# Pulay stress of an incomplete plane-wave basis

## Statement

Let $E(V,E_c)$ be the static total energy per primitive cell of volume $V$, computed with all plane waves whose kinetic energy does not exceed the cutoff $E_c$. Define

$$D=\left(\frac{\partial E}{\partial\ln E_c}\right)_V .$$

Two pressures follow from the same calculation: $P_c=-(\partial E/\partial V)_{E_c}$, at fixed cutoff, and $P_N=-(\partial E/\partial V)_N$, at a fixed list of plane waves. Under the premises below:

1. The analytic (Hellmann–Feynman) pressure is $P_N$, and
$$P_c=P_N-\frac{2}{3}\,\frac{D}{V},\qquad D\le 0. \tag{1}$$
Where $D<0$, the analytic pressure is lower than the fixed-cutoff pressure.
2. In a cubic crystal the difference between the two stress tensors is isotropic.
3. If $V_0$ minimises the energy at fixed cutoff and $B$ is the bulk modulus there, the analytic pressure vanishes at $V_0+\delta V$ with
$$\frac{\delta V}{V_0}=\frac{2}{3}\,\frac{D}{V_0B}\le 0 \tag{2}$$
to first order in $D$.

## Premises and conventions

- Pressure is positive in compression and stress is positive in tension. For a small symmetric strain $\varepsilon$, the stress is defined by $\delta E=V\sum_{ij}\sigma_{ij}\varepsilon_{ij}$, so $P=-\tfrac13\,\mathrm{tr}\,\sigma$.
- The crystal is an insulator with fixed occupations. The pseudopotential is norm-conserving, so the orbitals obey ordinary orthonormality.
- The orbitals minimise the energy functional within the basis. The functional itself is evaluated without further truncation.
- Atomic positions and wave vectors $\mathbf k$ keep their fractional coordinates under strain.
- The energy is averaged over the Brillouin zone, and the result is taken to be differentiable in strain and in the cutoff surface.

## Proof

### Step 1: the analytic pressure belongs to a fixed list

Write $\mathbf q=\mathbf k+\mathbf G$. The basis functions $V^{-1/2}e^{i\mathbf q\cdot\mathbf r}$ are orthonormal over the cell at every volume. Orthonormality of the orbitals is therefore a condition on their coefficients $c$ alone, and this condition does not contain $V$.

Let $\mathcal E(c;V)$ be the energy functional on a fixed list of plane waves, and let $c^*(V)$ be its minimiser. Then

$$\frac{d}{dV}\mathcal E(c^*;V)=\left.\frac{\partial\mathcal E}{\partial V}\right|_{c^*}+\frac{\partial\mathcal E}{\partial c}\cdot\frac{dc^*}{dV}.$$

The vector $dc^*/dV$ is tangent to the set of allowed coefficients, because the constraint is the same at all volumes. At the minimum $\mathcal E$ is stationary along every tangent direction, so the last term vanishes. What remains is the explicit derivative with frozen coefficients, which is the Hellmann–Feynman expression. Its negative is $P_N$.

### Step 2: how the cutoff moves when the list is fixed

Under isotropic scaling from $V$ to $V'$, each $\mathbf q$ is multiplied by $(V'/V)^{-1/3}$. Its kinetic energy $\hbar^2q^2/2m_e$ is multiplied by $(V'/V)^{-2/3}$. The list that fills the sphere of cutoff $E_c$ at $V$ thus fills, at $V'$, the sphere of cutoff

$$E_c'=E_c\left(\frac{V'}{V}\right)^{-2/3}. \tag{3}$$

Counting gives the same law. Averaged over the Brillouin zone, the vectors $\mathbf q$ have density $V/(2\pi)^3$. With $k_c=\sqrt{2m_eE_c}/\hbar$, the mean number of plane waves per wave vector is

$$N=\frac{V}{(2\pi)^3}\int_0^{k_c}4\pi q^2\,dq=\frac{Vk_c^3}{6\pi^2}. \tag{4}$$

Solving for the cutoff gives

$$E_c=\frac{\hbar^2}{2m_e}\left(\frac{6\pi^2N}{V}\right)^{2/3},\qquad \left(\frac{\partial\ln E_c}{\partial\ln V}\right)_N=-\frac23 .$$

### Step 3: the pressure relation

By (3), the energy on the fixed list is $E(V',E_c')$. The chain rule at $V'=V$ gives

$$\left(\frac{\partial E}{\partial V}\right)_N=\left(\frac{\partial E}{\partial V}\right)_{E_c}+D\left(\frac{\partial\ln E_c}{\partial V}\right)_N=\left(\frac{\partial E}{\partial V}\right)_{E_c}-\frac{2}{3}\,\frac{D}{V}.$$

Changing the sign of both sides yields

$$P_N=P_c+\frac{2}{3}\,\frac{D}{V},$$

which is (1).

The sign of $D$ follows from the variational principle. At fixed $V$, the basis of a lower cutoff is contained in the basis of a higher one. A minimum over the larger space cannot lie above the minimum over the smaller space. Hence $E$ does not increase with $E_c$, and $D\le0$.

### Step 4: the stress tensor

Under a strain $\varepsilon$, positions are multiplied by $1+\varepsilon$ and wave vectors by $(1+\varepsilon)^{-1}$. For $\mathbf q=q\mathbf n$ with $|\mathbf n|=1$, the squared length becomes, to first order,

$$q^2\left(1-2\,\mathbf n\cdot\varepsilon\mathbf n\right).$$

A fixed list that filled a sphere now fills an ellipsoid. Its direction-dependent cutoff satisfies

$$\delta\ln E_c(\mathbf n)=-2\,\mathbf n\cdot\varepsilon\mathbf n .$$

The accompanying rotation of $\mathbf n$ changes this expression at second order in $\varepsilon$.

Let $g(\mathbf n)$ be the linear response of the energy to a displacement of the cutoff surface:

$$\delta E=\int\frac{d\Omega}{4\pi}\,g(\mathbf n)\,\delta\ln E_c(\mathbf n).$$

A displacement independent of direction must reproduce $D$, so the angular average of $g$ is $D$. Adding this response to the energy change at a fixed spherical cutoff gives

$$\sigma^N_{ij}=\sigma^c_{ij}-\frac{2}{V}M_{ij},\qquad M_{ij}=\int\frac{d\Omega}{4\pi}\,g(\mathbf n)\,n_in_j . \tag{5}$$

In a cubic crystal with the diamond structure, $g$ has the symmetry of the point group. Twofold rotations about the cube axes reverse the sign of each off-diagonal $M_{ij}$, so these elements vanish. Threefold rotations about the body diagonals permute the axes, so the diagonal elements are equal. Since $\mathrm{tr}\,M=D$,

$$M_{ij}=\frac D3\,\delta_{ij},\qquad \sigma^N_{ij}=\sigma^c_{ij}-\frac{2}{3}\,\frac{D}{V}\,\delta_{ij}. \tag{6}$$

The added stress is isotropic and, for $D<0$, tensile. In a crystal of lower symmetry, (6) holds if $g$ is independent of direction. The trace of (5) gives (1) in either case.

### Step 5: the volume shift

Let the basis be regenerated with the same $E_c$ at each trial volume, and let the analytic pressure be evaluated there. At the minimum $V_0$ of the fixed-cutoff energy, $P_c=0$ and $(\partial P_c/\partial V)_{E_c}=-B/V_0$, with $B>0$. Setting $P_N(V_0+\delta V)=0$ and keeping first order in $D$ and $\delta V$ gives

$$0=-B\,\frac{\delta V}{V_0}+\frac{2}{3}\,\frac{D}{V_0}.$$

Division by $B$ gives (2). For $D<0$ the volume found from the analytic pressure is too small relative to $V_0$.

### Step 6: relation to the complete basis

Add the premise that the truncation error per cell at fixed cutoff does not depend on volume:

$$E(V,E_c)=E_\infty(V)+\Delta(E_c). \tag{7}$$

Then $(\partial E/\partial V)_{E_c}=dE_\infty/dV$. The fixed-cutoff pressure equals the complete-basis pressure, and $V_0$ is the complete-basis equilibrium volume. Under (7), the term $\tfrac{2}{3}D/V$ is therefore the whole basis-set error of the analytic pressure, and (2) is the resulting volume error to first order.

## Numerical illustration: silicon at a low cutoff

Consider a model of silicon with a norm-conserving pseudopotential and a cutoff $E_c=$ 160 eV. The lattice parameter is assumed to be $a=$ 5.4 Å. The conventional cube of the diamond structure contains four primitive cells, so $V_0=a^3/4=$ 39.4 Å³. By (4), the basis holds on average 181 plane waves per wave vector.

The bulk modulus is taken from compiled elastic constants (Oses 2018), $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa. To first order, the isotropic strain $\varepsilon_{ij}=\tfrac13\theta\,\delta_{ij}$ changes the volume by the fraction $\theta$ and produces the isotropic stress $\tfrac13(C_{11}+2C_{12})\,\theta$. Hence

$$B=\frac{C_{11}+2C_{12}}{3},$$

which is 97.8 GPa.

The truncation error is assumed to obey (7) with an exponential law,

$$\Delta(E)=\Delta_c\,e^{-(E-E_c)/w},$$

where $\Delta_c=$ 0.1 eV per primitive cell and $w=$ 30 eV are assumed parameters. Differentiation at $E=E_c$ gives

$$D=-\frac{E_c}{w}\,\Delta_c .$$

The results for this model are:

| Quantity | Expression | Value |
|---|---|---|
| Cutoff derivative | $D$ | −0.533 eV per cell |
| Analytic pressure at $V_0$ | $\tfrac{2}{3}D/V_0$ | −1.45 GPa |
| Volume shift, first order | $s=\tfrac{2}{3}D/(V_0B)$ | −1.48 % |
| Lattice-parameter shift, first order | $s/3$ | −0.493 % |

At $V_0$ the fixed-cutoff pressure is zero, while the analytic stress reports a negative pressure. Subtracting $\tfrac{2}{3}D/V_0$ from the analytic value restores zero.

The first-order step can be checked within the model. Let $E_\infty(V)=B(V-V_0)^2/(2V_0)$, up to a constant, and $x=V/V_0$. The analytic pressure is then

$$P_N=-B(x-1)+\frac{2}{3}\,\frac{D}{V_0x}.$$

It vanishes when $x(x-1)=s$. The root that tends to 1 as $s\to0$ is

$$x=\frac{1}{2}+\sqrt{\frac{1}{4}+s}.$$

This gives a volume shift of −1.50 %. Its magnitude exceeds that of the first-order shift by 1.5 % of the latter.

The analytic pressure $P_N$ is compared with the fixed-cutoff pressure $P_c=-B(x-1)$ as the volume varies, with $E_c=$ 160 eV, $\Delta_c=$ 0.1 eV, $w=$ 30 eV and $B=$ 97.8 GPa held fixed. The analytic curve lies below the other throughout the range shown. It therefore crosses zero at a smaller volume, $V/V_0=$ 0.985, while $P_c$ vanishes at $V_0$.

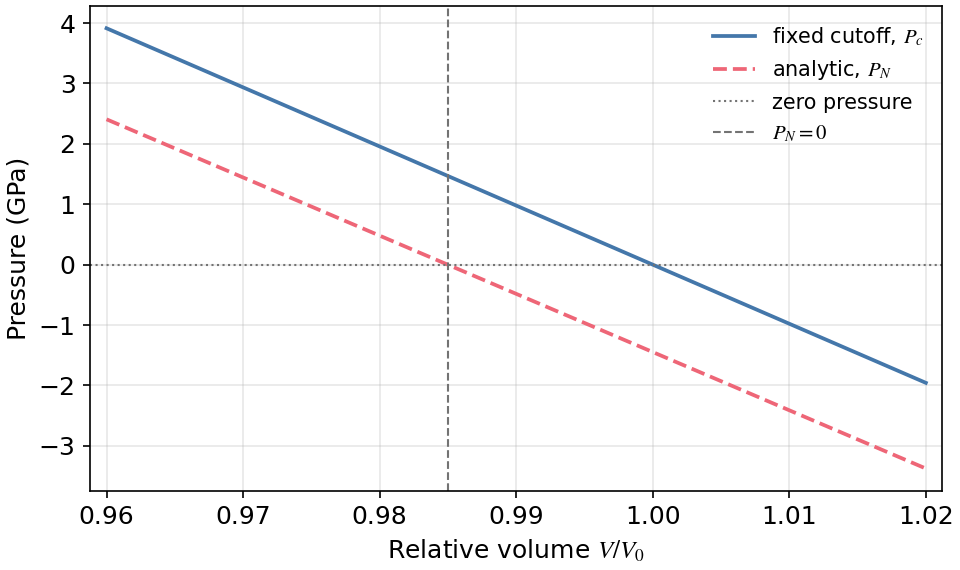

